# Electron flux over a retarding barrier: one exponential counted twice

## The wrong attempt

**Student:** The attempt that follows is wrong, and so is the electron flux it ends with. Still, I am ready to defend each of its ingredients.

**Lecturer:** State the premises first, because the mended derivation will use the same ones.

**Student:** A plane, grounded aluminium wall faces a hydrogen plasma whose potential is $V$ = 25 V. The $x$ axis points from the plasma to the wall. The plane $x=0$ lies in the plasma, and $x=d$ lies just outside the metal, where I put the zero of potential. The potential $\phi(x)$ falls monotonically from $V$ at $x=0$ to zero at $x=d$. An electron of mass $m$ and charge $-e$ that reaches $x$ has therefore gained the potential energy $eU(x)$, with $U=V-\phi$.

The state is steady, the motion is nonrelativistic, and there is no magnetic field. Between the two planes electrons do not collide and are neither created nor destroyed. The wall absorbs every electron that arrives and emits none. The electrons entering at $x=0$, those with $v_x>0$, follow the Maxwellian

$$f_M(\mathbf v)=n\left(\frac{m}{2\pi kT_e}\right)^{3/2}\exp\left(-\frac{mv^2}{2kT_e}\right),$$

where $k$ is Boltzmann's constant, $T_e$ the electron temperature and $n$ the bulk density. For a model plasma I assume $n$ = 10¹⁶ m$^{-3}$ and $kT_e$ = 5 eV, so all numerical results belong to that model. I abbreviate

$$\eta=\frac{eV}{kT_e},\qquad u(x)=\frac{eU(x)}{kT_e},$$

which makes $\eta$ = 5.

**Lecturer:** Now the steps.

**Student:** I multiply $f_M$ by $v_x$ and integrate over $v_y$ and $v_z$. In terms of the normal energy $\varepsilon=\tfrac12mv_x^2$, with $d\varepsilon=mv_x\,dv_x$, the entering flux is distributed as

$$d\Gamma=n\sqrt{\frac{m}{2\pi kT_e}}\;v_x\,e^{-mv_x^2/2kT_e}\,dv_x=\frac{n\bar v}{4}\,e^{-\varepsilon/kT_e}\,\frac{d\varepsilon}{kT_e}, \tag{1}$$

where $\bar v=\sqrt{8kT_e/\pi m}$ is the mean speed, here 1.50 × 10⁶ m/s. Integrating over all $\varepsilon>0$ gives my first line, the one-way flux

$$\Gamma_0=\frac{n\bar v}{4}. \tag{A1}$$

Second, the Boltzmann factor reduces the density of the Maxwellian at the wall to

$$n_w=n\,e^{-\eta}. \tag{A2}$$

Third, by (1), the fraction of a Maxwellian flux with enough normal energy to climb the barrier is

$$\int_{eV}^{\infty}e^{-\varepsilon/kT_e}\,\frac{d\varepsilon}{kT_e}=e^{-\eta}. \tag{A3}$$

Fourth, I take the one-way flux at the wall density and keep the fraction that can climb the barrier:

$$\Gamma_{\text{wrong}}=\frac{n_w\bar v}{4}\,e^{-\eta}=\frac{n\bar v}{4}\,e^{-2\eta}\qquad\text{(wrong)}. \tag{A4}$$

My wrong answer is 1.70 × 10¹⁷ m$^{-2}$ s$^{-1}$, an electron current density of magnitude 0.0272 A/m$^2$.

## The symptom

**Student:** It has the right dimensions, it reduces to $\Gamma_0$ at $V=0$, and it vanishes for an infinite barrier. What gives it away?

**Lecturer:** Those three checks are passed by $\Gamma_0e^{-p\eta}$ for any positive $p$, so they cannot decide the exponent. Count particles instead. How many electrons cross $x=0$, per unit area and time, with $\varepsilon>eV$?

**Student:** By (A1) and (A3), $\Gamma_0e^{-\eta}$. That is 2.52 × 10¹⁹ m$^{-2}$ s$^{-1}$.

**Lecturer:** Then (A4) delivers a fraction $e^{-\eta}$ of them to the wall, and 99.3 percent of them are unaccounted for.

**Student:** The field could turn them back on the way.

**Lecturer:** The force is along $x$, so the transverse velocity stays constant and the normal energy at $x$ is $\varepsilon-eU(x)$. For the electrons you just counted, $\varepsilon>eV\ge eU(x)$. Their normal energy stays positive throughout, and none of them turns back. They cannot accumulate, because the state is steady, and they cannot vanish, because there is no sink before the wall. Your answer violates the conservation of electrons: the flux of one and the same group has different values at two planes.

## The faulty line

**Student:** But the density does fall toward the wall, and the barrier does reject slow electrons. Why should two effects not give two factors?

**Lecturer:** They are one effect. The factor in (A2) is there because the electrons have climbed the barrier. Line (A3) is the chance of passing for electrons that still have the whole barrier ahead of them. The faulty line is (A4), which applies that chance to a population that has the barrier behind it.

To keep the accounts straight, stop at any intermediate plane. The part $u$ of the barrier has been climbed, and the part $\eta-u$ remains. The flux bound for the wall is

$$\underbrace{\frac{n\,e^{-u}\,\bar v}{4}}_{\text{local one-way flux}}\times\underbrace{e^{-(\eta-u)}}_{\text{fraction passing the rest}}=\frac{n\bar v}{4}\,e^{-\eta}. \tag{2}$$

The position has dropped out, as conservation demands. At $x=0$ you use the bulk density and the whole barrier. At the wall you use the reduced density and no barrier. Line (A4) takes its first factor from $u=\eta$ and its second from $u=0$.

## The mended derivation

**Student:** Equation (2) uses the same $\bar v$ and the same $T_e$ at every plane. Each electron slows down as it climbs, so I would expect a colder population near the wall.

**Lecturer:** That needs a proof, and Liouville's theorem supplies it. Without collisions, sources or sinks, the distribution function is constant along a trajectory. Since the potential is monotonic, every electron at $x$ with $v_x>0$ traces back to the plane $x=0$, where its velocity $\mathbf v_0$ satisfied

$$\tfrac12mv_0^2=\tfrac12mv^2+eU(x).$$

Therefore

$$f(x,\mathbf v)=f_M(\mathbf v_0)=e^{-u(x)}f_M(\mathbf v),\qquad v_x>0. \tag{3}$$

Each electron has lost the kinetic energy $eU$, and those that began with less normal energy than that have dropped out. Shifting the argument of an exponential multiplies it by a constant, so the wall-bound half of the distribution keeps its shape and its temperature. This justifies both factors in (2).

At the wall $u=\eta$, and every electron with $v_x>0$ is collected. The integral of $v_xf$ thus starts at $v_x=0$:

$$\Gamma=n\,e^{-\eta}\sqrt{\frac{m}{2\pi kT_e}}\int_0^\infty v_x\,e^{-mv_x^2/2kT_e}\,dv_x .$$

The integral equals $kT_e/m$, and the mended result is

$$\boxed{\;\Gamma=\frac n4\sqrt{\frac{8kT_e}{\pi m}}\,\exp\left(-\frac{eV}{kT_e}\right)\;} \tag{4}$$

It agrees with the count at $x=0$. Starting this last integral at the velocity whose normal energy is $eV$, instead of at zero, would reproduce (A4). That threshold belongs to the velocity at entry, and here $v_x$ is the velocity on arrival.

**Student:** I have another objection. Nothing comes back from an absorbing wall, so half of the Maxwellian is missing there. Then (A2) is not the density at the wall. Does (4) need a factor of one half?

**Lecturer:** You are right about the density, but the flux stands. An electron moving away from the wall at $x$ was reflected somewhere between $x$ and $d$, so its normal energy is below $e(V-U)$. Reflection preserves its energy, so the expression in (3) extends to negative velocities down to $v_x=-\sqrt{2e(V-U)/m}$, and $f$ vanishes below that. Integration over velocity gives the electron density

$$n_e(x)=\frac n2\,e^{-u}\left[1+\operatorname{erf}\sqrt{\eta-u}\,\right], \tag{5}$$

where $\operatorname{erf}z=(2/\sqrt\pi)\int_0^z e^{-t^2}dt$.

At the wall this is $n_w/2$. The mean normal velocity of a half Maxwellian is $\bar v/2$, so the flux is $(n_w/2)(\bar v/2)=n_w\bar v/4$, which is (4) again. Read $n_w$ as the density of the full Maxwellian whose wall-bound half is present. The same reading applies to $n$: by (5), the density at $x=0$ falls short of $n$ by the fraction $\tfrac12(1-\operatorname{erf}\sqrt\eta)$, or 0.078 percent in our model.

## The energy carried across

**Student:** If the temperature is unchanged, each arriving electron should bring $\tfrac32kT_e$ on average.

**Lecturer:** That is the average over the electrons present in a volume. An average over arrivals weights each electron by $v_x$, and (1) contains that weight. An electron that enters with $\varepsilon>eV$ arrives with the normal energy $\varepsilon'=\varepsilon-eV$. Substitution in (1) gives

$$d\Gamma=\Gamma\,e^{-\varepsilon'/kT_e}\,\frac{d\varepsilon'}{kT_e},\qquad \varepsilon'>0 .$$

The mean of $\varepsilon'$ is $kT_e$. Neither the weight nor the barrier involves $v_y$ or $v_z$, so each of these contributes $\tfrac12kT_e$. The mean kinetic energy on arrival is

$$\boxed{\;\langle K\rangle_{\text{wall}}=kT_e+\tfrac12kT_e+\tfrac12kT_e=2kT_e\;} \tag{6}$$

for any barrier $V\ge0$ under our premises. In the model it is 10.0 eV.

**Student:** So a higher barrier costs the plasma no more energy per escaping electron? The climb has to be paid for.

**Lecturer:** It is paid for before arrival. At $x=0$ those same electrons had the mean kinetic energy

$$\langle K\rangle_{0}=2kT_e+eV, \tag{7}$$

which is 35.0 eV. They spend $eV$ as work against the field. Reflected electrons return with the energy they took in, so the net flux of electron kinetic energy is $(2kT_e+eV)\Gamma$ at $x=0$ and $2kT_e\Gamma$ at the wall.

**Student:** Would checking the mean energy have exposed my slip?

**Lecturer:** Not if you carry the extra $e^{-\eta}$ as a constant factor on the arriving distribution. It then multiplies the particle flux and the energy flux alike and cancels in their ratio, so you find $2kT_e$ per electron together with the wrong number of electrons.

## The size of the error

**Student:** Then let us compare the totals. Where does the aluminium enter?

**Lecturer:** With complete absorption and a given $V$, no property of the metal appears in (4) or (6). One does appear in the heat. Model the wall as a clean Al(100) face, with the compiled work function $W$ = 4.31 eV (listed by Tran, 2019). Suppose that each absorbed electron ends at the Fermi level, which lies $W$ below the energy of an electron at rest just outside. It then deposits $2kT_e+W$ on average, or 14.3 eV. With the same energies per electron in both columns, the electron contributions are these:

| Quantity | Wrong, from (A4) | Mended, from (4) |
|---|---|---|
| Flux $\Gamma$ (m$^{-2}$ s$^{-1}$) | 1.70 × 10¹⁷ | 2.52 × 10¹⁹ |
| Current density $e\Gamma$ (A/m$^2$) | 0.0272 | 4.04 |
| Kinetic energy flux at the wall, $2kT_e\Gamma$ (W/m$^2$) | 0.272 | 40.4 |
| Kinetic energy flux at $x=0$, $(2kT_e+eV)\Gamma$ (W/m$^2$) | 0.952 | 141 |
| Heat flux into the wall, $(2kT_e+W)\Gamma$ (W/m$^2$) | 0.389 | 57.8 |

Every wrong entry is too small by the factor

$$\frac{\Gamma}{\Gamma_{\text{wrong}}}=\exp\left(\frac{eV}{kT_e}\right), \tag{8}$$

which is 148 here.

**Student:** A common factor could be absorbed into the density, which we assumed anyway.

**Lecturer:** That would work for one value of $\eta$ and fail at the next. The ratio (8) is independent of $n$ and exponential in $V/T_e$. With the same 25 V barrier, an assumed $kT_e$ of 3 eV makes it 4160, and an assumed 8 eV makes it 22.8.

**Student:** Then the error sits in the barrier height: (A4) is (4) with $V$ doubled. I computed the flux over a barrier of 50.0 V.

**Lecturer:** Yes, and the reverse calculation is off by the same factor of two. Solving (4) for the barrier that admits a given flux yields $V=(kT_e/e)\ln(\Gamma_0/\Gamma)$, whereas (A4) yields half of that. Given the correct flux to this wall, your formula would put the plasma potential at 12.5 V instead of 25 V.

The two fluxes start together at $\Gamma_0$ and then part, yours falling twice as steeply, when we plot (4) and (A4) on a logarithmic scale against $V$ at fixed $n$ = 10¹⁶ m$^{-3}$ and $kT_e$ = 5 eV. At our barrier of 25 V, the vertical gap between them is the factor 148. Follow the horizontal line of the correct flux instead, and you meet your curve at half that barrier, 12.5 V.

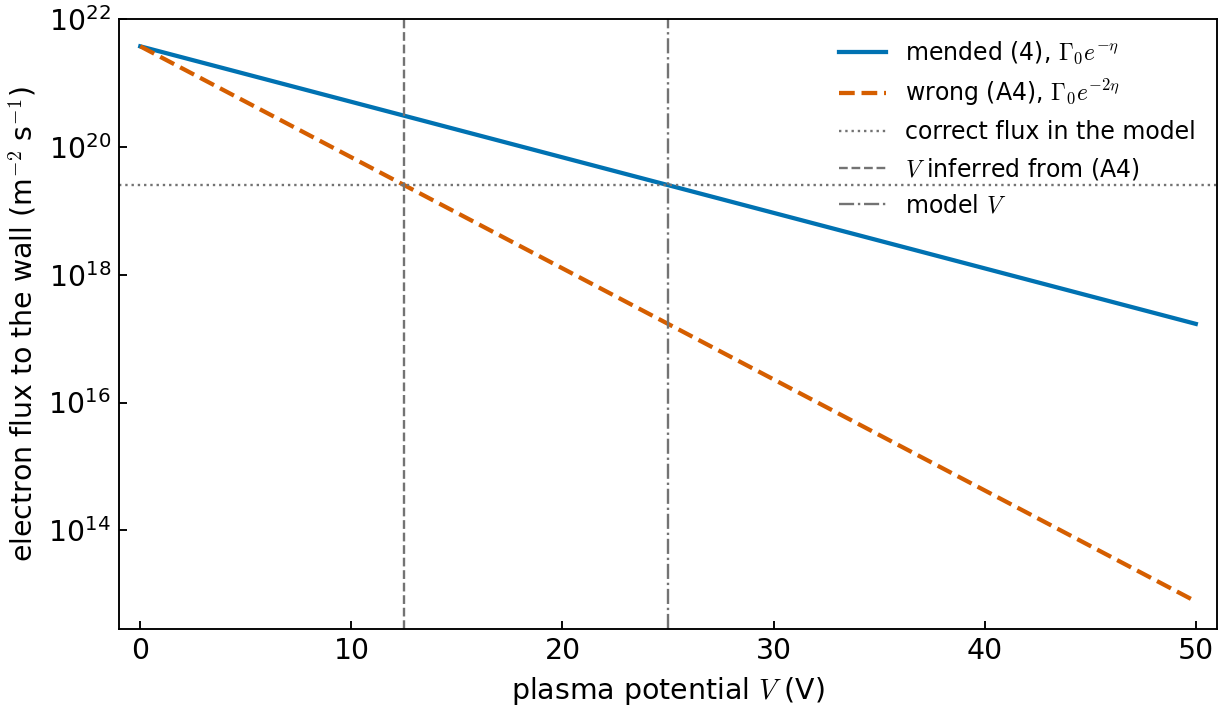

